## Appendix A. The minus one-sixth power law for oxygen-vacancy donors

### A.1 Result, premises and conventions

Let an oxide be in equilibrium with a gas in which oxygen has the partial pressure $p$. Let $[V]$ be the concentration of doubly ionised oxygen vacancies and $n$ that of conduction electrons. The text derives

$$[V]\,n^2p^{1/2}=K(T),\qquad n=(2K)^{1/3}\,p^{-1/6}, \tag{A1}$$

from the following premises.

1. **Equilibrium.** Crystal and gas share one temperature $T$, and oxygen passes between them until equilibrium is reached. The gas is a reservoir, so its composition stays fixed. The crystal keeps its volume $\Omega$ and its density of oxygen sites $N_s$ when oxygen leaves.
2. **Vacancies.** Each vacancy has released two electrons and carries the charge $+2e$ relative to an occupied site, where $e>0$ is the elementary charge. Vacancies do not interact, occupy equivalent sites at random, and are dilute: $[V]\ll N_s$.
3. **Electrons.** They are independent particles in a parabolic band with edge $E_c$ and density-of-states mass $m^*$. They are non-degenerate: $n\ll N_c$, with $N_c$ defined in (A7).
4. **Gas.** Every gas species is ideal.
5. **Neutrality.** The crystal is neutral in each volume element, and vacancies and electrons dominate the charge balance:

$$n=2[V]. \tag{A2}$$

Concentrations are numbers per volume. Chemical potentials count energy per particle, and reaction energies count energy per event as written. The symbol $p^\circ$ denotes the standard pressure, and $\mu^\circ$ is a chemical potential at that pressure. The reaction that creates the donors is

$$\mathrm{O_O}\;\rightleftharpoons\;V_{\mathrm O}^{2+}+2e^-+\tfrac12\,\mathrm{O_2(gas)}. \tag{A3}$$

Here $\mathrm{O_O}$ is an oxygen ion on its own site. The ion's two excess electrons stay in the crystal, and a neutral oxygen atom enters the gas as half a molecule.

### A.2 Condition of equilibrium

The crystal has $N=N_s\Omega$ oxygen sites, $N_V$ vacancies and $N_e$ conduction electrons. Let $g_V$ be the change of the crystal's free energy when one vacancy forms at a specified site. It includes the relaxation of the neighbours and the change of the lattice vibrations. It excludes the removed oxygen atom, which is counted in the gas, and the two released electrons, which are counted in the band.

The vacancies can be arranged in

$$W(N_V)=\frac{N!}{N_V!\,(N-N_V)!}$$

ways, which contribute the entropy $k_B\ln W$. Each vacancy also sends half a molecule into the gas. Apart from a constant, the free energy of crystal and gas together is therefore

$$G=N_Vg_V-k_BT\ln W(N_V)+F_e(N_e)+\tfrac12N_V\,\mu_{\mathrm{O_2}}, \tag{A4}$$

where $F_e$ is the free energy of the electrons. The crystal's volume is fixed, so no term for work by the crystal against the gas appears.

One event of reaction (A3) raises $N_V$ by 1 and $N_e$ by 2. At equilibrium such an event leaves $G$ unchanged to first order. With $\mu_V$ for the change of the first two terms of (A4) per added vacancy, and $\mu_e=\partial F_e/\partial N_e$, this condition reads

$$\mu_V+2\mu_e+\tfrac12\mu_{\mathrm{O_2}}=0. \tag{A5}$$

A uniform electrostatic potential $\varphi$ in the crystal would add $+2e\varphi$ to $\mu_V$ and $-e\varphi$ to each $\mu_e$. These additions cancel in (A5), so the choice of the potential's zero does not affect the result.

### A.3 The three chemical potentials

**Vacancies.** The factorials give the ratio of the numbers of arrangements before and after one vacancy is added:

$$\frac{W(N_V+1)}{W(N_V)}=\frac{N-N_V}{N_V+1}.$$

For a macroscopic number of vacancies, $N_V+1$ may be replaced by $N_V$. Division of numerator and denominator by $\Omega$ then gives

$$\mu_V=g_V+k_BT\ln\frac{[V]}{N_s-[V]}\simeq g_V+k_BT\ln\frac{[V]}{N_s}. \tag{A6}$$

The second form uses $[V]\ll N_s$. It changes the argument of the logarithm by the factor $1-[V]/N_s$.

**Electrons.** The parabolic band, with both spin directions counted, has the density of states

$$D(E)=\frac{1}{2\pi^2}\left(\frac{2m^*}{\hbar^2}\right)^{3/2}\sqrt{E-E_c},\qquad E\ge E_c.$$

A state of energy $E$ is occupied with the Fermi probability $f=1/(e^{(E-\mu_e)/k_BT}+1)$. Let $f_B=e^{-(E-\mu_e)/k_BT}$ be the Boltzmann factor. The two obey $f_B-f=f_Bf$, so the replacement of $f$ by $f_B$ has the relative error $f$, measured against $f_B$. In the band, $f<f_B\le e^{-(E_c-\mu_e)/k_BT}$.

With $t=(E-E_c)/k_BT$ and $\int_0^\infty\sqrt t\,e^{-t}dt=\sqrt\pi/2$, the Boltzmann form gives

$$n=\int_{E_c}^\infty D(E)f_B\,dE=N_c\,e^{-(E_c-\mu_e)/k_BT},\qquad N_c=2\left(\frac{m^*k_BT}{2\pi\hbar^2}\right)^{3/2}. \tag{A7}$$

The bound on the relative error is thus $n/N_c$, which is small by premise 3. Inversion of (A7) gives

$$\mu_e=E_c+k_BT\ln\frac{n}{N_c}. \tag{A8}$$

**Oxygen gas.** At constant temperature the chemical potential of an ideal gas changes by its volume per molecule times the change of its partial pressure, $d\mu_{\mathrm{O_2}}=(k_BT/p)\,dp$. Integration from $p^\circ$ to $p$ gives

$$\mu_{\mathrm{O_2}}=\mu^\circ_{\mathrm{O_2}}(T)+k_BT\ln\frac{p}{p^\circ}. \tag{A9}$$

### A.4 Law of mass action

Insertion of (A6), (A8) and (A9) into (A5) gives

$$g_V+2E_c+\tfrac12\mu^\circ_{\mathrm{O_2}}+k_BT\ln\left[\frac{[V]}{N_s}\left(\frac{n}{N_c}\right)^2\left(\frac{p}{p^\circ}\right)^{1/2}\right]=0.$$

The terms outside the logarithm form the standard free energy of reduction,

$$\Delta g=g_V+2E_c+\tfrac12\mu^\circ_{\mathrm{O_2}}. \tag{A10}$$

Division by $k_BT$ and exponentiation yield

$$[V]\,n^2\left(\frac{p}{p^\circ}\right)^{1/2}=K_0,\qquad K_0=N_sN_c^2\,e^{-\Delta g/k_BT}. \tag{A11}$$

Multiplication by $(p^\circ)^{1/2}$ turns this into the first equation of (A1), with

$$K=K_0\,(p^\circ)^{1/2}. \tag{A12}$$

The constant $K_0$ has the unit of a concentration cubed, and $K$ has that unit times the square root of a pressure. For the given crystal, both depend on temperature and not on $p$, $n$ or $[V]$.

The derivation of (A11) did not use the neutrality condition (A2). Mass action therefore fixes the product $[V]n^2$ at given $p$ and $T$, and a second equation is needed to find $n$ and $[V]$ separately.

### A.5 Neutrality and the power law

Each vacancy carries two positive charges and each electron one negative charge. The neutrality condition (A2) therefore gives $[V]=n/2$, and mass action becomes

$$\frac n2\,n^2p^{1/2}=K\quad\Longrightarrow\quad n^3=2K\,p^{-1/2}.$$

The function $n^3$ increases strictly for $n>0$, so there is one positive solution:

$$n=(2K)^{1/3}p^{-1/6}=(2K_0)^{1/3}\left(\frac{p}{p^\circ}\right)^{-1/6}. \tag{A13}$$

The vacancy concentration is half of this,

$$[V]=\frac n2=\left(\frac K4\right)^{1/3}p^{-1/6}. \tag{A14}$$

At constant temperature $K$ is constant, and the logarithm of (A13) has the slope

$$\left(\frac{\partial\ln n}{\partial\ln p}\right)_T=-\frac16. \tag{A15}$$

The exponent is the product of two factors. The half molecule in reaction (A3) gives $p^{-1/2}$. One vacancy and two electrons give three concentration factors, each proportional to $n$ under neutrality, and hence a cube root. A doubling of $n$ requires a reduction of $p$ by the factor $2^6$.

This solution is also the minimum of the free energy along the neutral path $N_e=2N_V$. The derivative of $G$ along this path is the left side of (A5). It contains $\ln([V]/(N_s-[V]))$ and $2\ln(n/N_c)$, both of which increase with $N_V$, while the other terms are constant. The derivative thus passes through zero once, from negative to positive values.

### A.6 Other charges and the local slope

The condition (A2) can be tested by restoring three further contributions to the charge balance: singly ionised vacancies, of concentration $[V^+]$; holes, of concentration $n_h$; and a fixed net charge. Let $D_0$ be the concentration of ionised foreign donors minus that of ionised foreign acceptors, both independent of $p$. The balance becomes

$$n=2[V]+[V^+]+n_h+D_0. \tag{A16}$$

**Singly ionised vacancies.** They form when a doubly ionised vacancy binds one electron, so that $\mu_{V^+}=\mu_V+\mu_e$ at equilibrium. Let $\varepsilon$ be the free energy of binding relative to an electron at $E_c$, without the spin entropy. The bound electron has two spin states, which double the number of states per site. In the dilute limit,

$$\mu_{V^+}=g_V+E_c-\varepsilon+k_BT\ln\frac{[V^+]}{2N_s}.$$

Equating this to the sum of (A6) and (A8) gives

$$[V^+]=\beta n[V],\qquad \beta=\frac{2}{N_c}\,e^{\varepsilon/k_BT}. \tag{A17}$$

**Holes.** Let the valence band be parabolic and non-degenerate, with edge $E_v$ and effective density of states $N_v$, given by (A7) with the hole mass $m_h$ in place of $m^*$. Then $n_h=N_v e^{-(\mu_e-E_v)/k_BT}$. Multiplication by (A7) eliminates $\mu_e$:

$$n\,n_h=n_i^2=N_cN_v\,e^{-E_g/k_BT},\qquad E_g=E_c-E_v. \tag{A18}$$

With $A=K_0(p/p^\circ)^{-1/2}$, mass action gives $[V]=A/n^2$, and the balance (A16) contains one unknown:

$$n=\frac{2A}{n^2}+\frac{\beta A}{n}+\frac{n_i^2}{n}+D_0. \tag{A19}$$

The left side increases with $n$, and the right side decreases. Their difference runs from $-\infty$ at $n\to0$ to $+\infty$ at $n\to\infty$, so there is one positive root for either sign of $D_0$.

To find its slope, write $s=d\ln n/d\ln p$ at constant temperature. The logarithmic derivatives of $[V]$, $[V^+]$ and $n_h$ are $-\frac12-2s$, $-\frac12-s$ and $-s$, and $D_0$ is constant. Differentiation of (A16) therefore gives

$$ns=2[V]\left(-\tfrac12-2s\right)+[V^+]\left(-\tfrac12-s\right)-n_hs.$$

Collecting the terms in $s$ yields

$$s=-\frac{2[V]+[V^+]}{2\left(n+4[V]+[V^+]+n_h\right)}.$$

Let $u=[V^+]/n$, $v=n_h/n$ and $d=D_0/n$. Neutrality then reads $2[V]/n=1-u-v-d$, and the slope becomes

$$s=-\frac{1-v-d}{2\,(3-u-v-2d)}. \tag{A20}$$

For $u=v=d=0$ this is $-1/6$, in agreement with (A15). For $u=1$ and $v=d=0$, where singly ionised vacancies supply the electrons, it is $-1/4$. For $d=1$ and $u=v=0$, where foreign donors supply them, it is zero. The exponent $-1/6$ thus follows when $u$, $v$ and $|d|$ are all small compared with 1.

### A.7 Oxygen pressure in a CO/CO2 mixture

In a mixture of carbon monoxide and carbon dioxide, the oxygen pressure is set by

$$\mathrm{CO}+\tfrac12\,\mathrm{O_2}\;\rightleftharpoons\;\mathrm{CO_2}. \tag{A21}$$

Let $r=p_{\mathrm{CO_2}}/p_{\mathrm{CO}}$ be the ratio of partial pressures in the equilibrated gas. Carbon is taken not to enter the crystal. Equilibrium requires $\mu_{\mathrm{CO_2}}-\mu_{\mathrm{CO}}-\frac12\mu_{\mathrm{O_2}}=0$. Each potential has the ideal-gas form (A9) with its own standard value and partial pressure. With

$$\Delta g_g=\mu^\circ_{\mathrm{CO_2}}-\mu^\circ_{\mathrm{CO}}-\tfrac12\mu^\circ_{\mathrm{O_2}},$$

the condition becomes

$$\Delta g_g+k_BT\left[\ln r-\tfrac12\ln\frac{p}{p^\circ}\right]=0.$$

Hence

$$r\left(\frac{p^\circ}{p}\right)^{1/2}=K_g,\qquad K_g=e^{-\Delta g_g/k_BT},\qquad p=p^\circ\left(\frac{r}{K_g}\right)^2. \tag{A22}$$

Insertion of this pressure into (A13) gives

$$n=\left(\frac{2K_0K_g}{r}\right)^{1/3}. \tag{A23}$$

The power $-1/6$ in the oxygen pressure is a power $-1/3$ in the gas ratio, because $p$ is proportional to $r^2$. At fixed $T$ and $r$, the total pressure of the mixture does not appear.

The same law follows when carbon monoxide removes the oxygen directly, $\mathrm{O_O}+\mathrm{CO}\rightleftharpoons V_{\mathrm O}^{2+}+2e^-+\mathrm{CO_2}$. This reaction is the sum of (A3) and (A21), so its standard free energy is $\Delta g+\Delta g_g$. Its mass action law is $[V]n^2r=K_0K_g$, and $[V]=n/2$ leads back to (A23). The equilibrium concentration therefore does not depend on which of the two reactions carries the oxygen.

### A.8 Numerical illustration: rutile TiO2

Consider a model crystal with the rutile TiO2 cell at $T=$ 1300 K, in a gas with $r=$ 10. The standard pressure is $p^\circ=$ 100000 Pa. The model contains no foreign dopants and no charged native defects other than oxygen vacancies, so $D_0=0$.

The compiled lattice constants at 295 K are $a=$ 4.59308 Å and $c=$ 2.95889 Å (Burdett 1987). The compiled transport gap is $E_g=$ 3.05 eV, with no temperature stated (Jiangang He 2017). The model keeps these values at $T$. The tetragonal cell contains four equivalent oxygen sites, so

$$N_s=\frac{4}{a^2c}.$$

The remaining parameters are assumed:

| Assumed parameter | Value |
|---|---|
| electron mass $m^*/m_e$ | 5 |
| hole mass $m_h/m_e$ | 2 |
| reduction free energy $\Delta g$ at $T$ | 4.5 eV |
| binding free energy $\varepsilon$ | 0.2 eV |
| gas reaction enthalpy $\Delta h_g$ | −2.9 eV |
| gas reaction entropy $\Delta s_g$ | −0.9 meV/K |

**Gas.** The free energy of reaction (A21) is $\Delta g_g=\Delta h_g-T\Delta s_g=$ −1.73 eV. Equation (A22) then gives $K_g=$ 5.09 × 10⁶ and an oxygen pressure $p=$ 3.86 × 10⁻⁷ Pa.

**Crystal.** The site density is $N_s=$ 6.41 × 10²² cm⁻³, and (A7) gives $N_c=$ 2.53 × 10²¹ cm⁻³. The reduction constant from (A11) is $K_0=$ 1.47 × 10⁴⁸ cm⁻⁹. The power law (A13) yields

- $n=$ 1.14 × 10¹⁸ cm⁻³,
- $[V]=n/2=$ 5.72 × 10¹⁷ cm⁻³.

**Premises.** The ratios $[V]/N_s=$ 8.93 × 10⁻⁶ and $n/N_c=$ 4.52 × 10⁻⁴ are both below 1/100, as the dilute and non-degenerate limits require. The root of the full balance (A19) is $n=$ 1.15 × 10¹⁸ cm⁻³. At this root, $u=$ 0.00269 and $v=$ 1.85 × 10⁻⁶, also both below 1/100. The slope from (A20) is −0.1668, against −0.1667 for the pure power law.

The electron concentration $n$ is plotted against the oxygen pressure $p$ at $T=$ 1300 K, for the power law (A13) and for the full balance (A19) with a fixed net charge $D_0$ of either sign and assumed magnitude 1 × 10¹⁷ cm⁻³, the other model parameters being unchanged. At low pressure the three curves merge. Towards high pressure, net donors hold $n$ nearly constant, while net acceptors lower it below the power law.

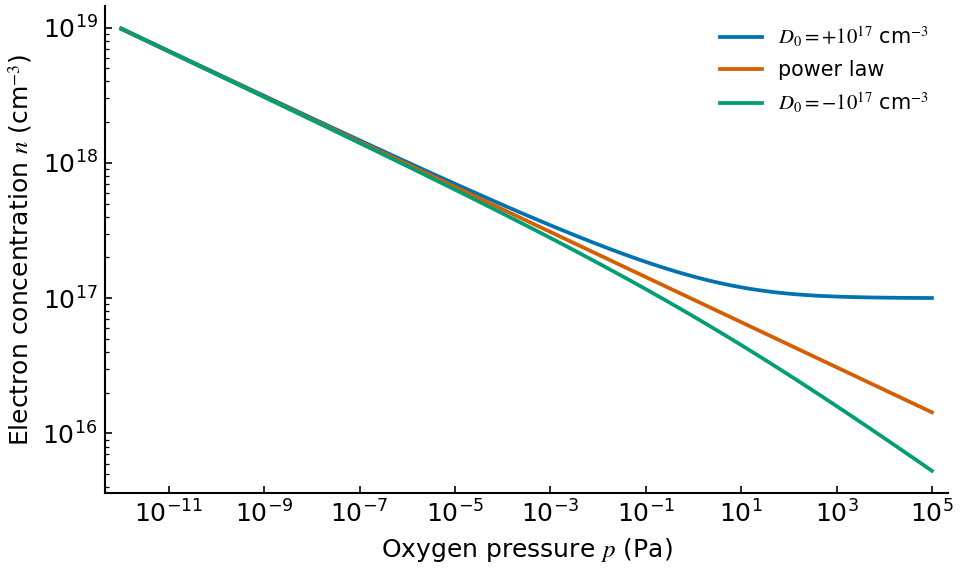

**Change of the gas.** If $r$ is raised by the factor 8, from 10 to 80, at the same temperature, the oxygen pressure rises by the factor $8^2$. The power law then halves the electron concentration to 5.72 × 10¹⁷ cm⁻³. These concentrations belong to the model with its assumed parameters.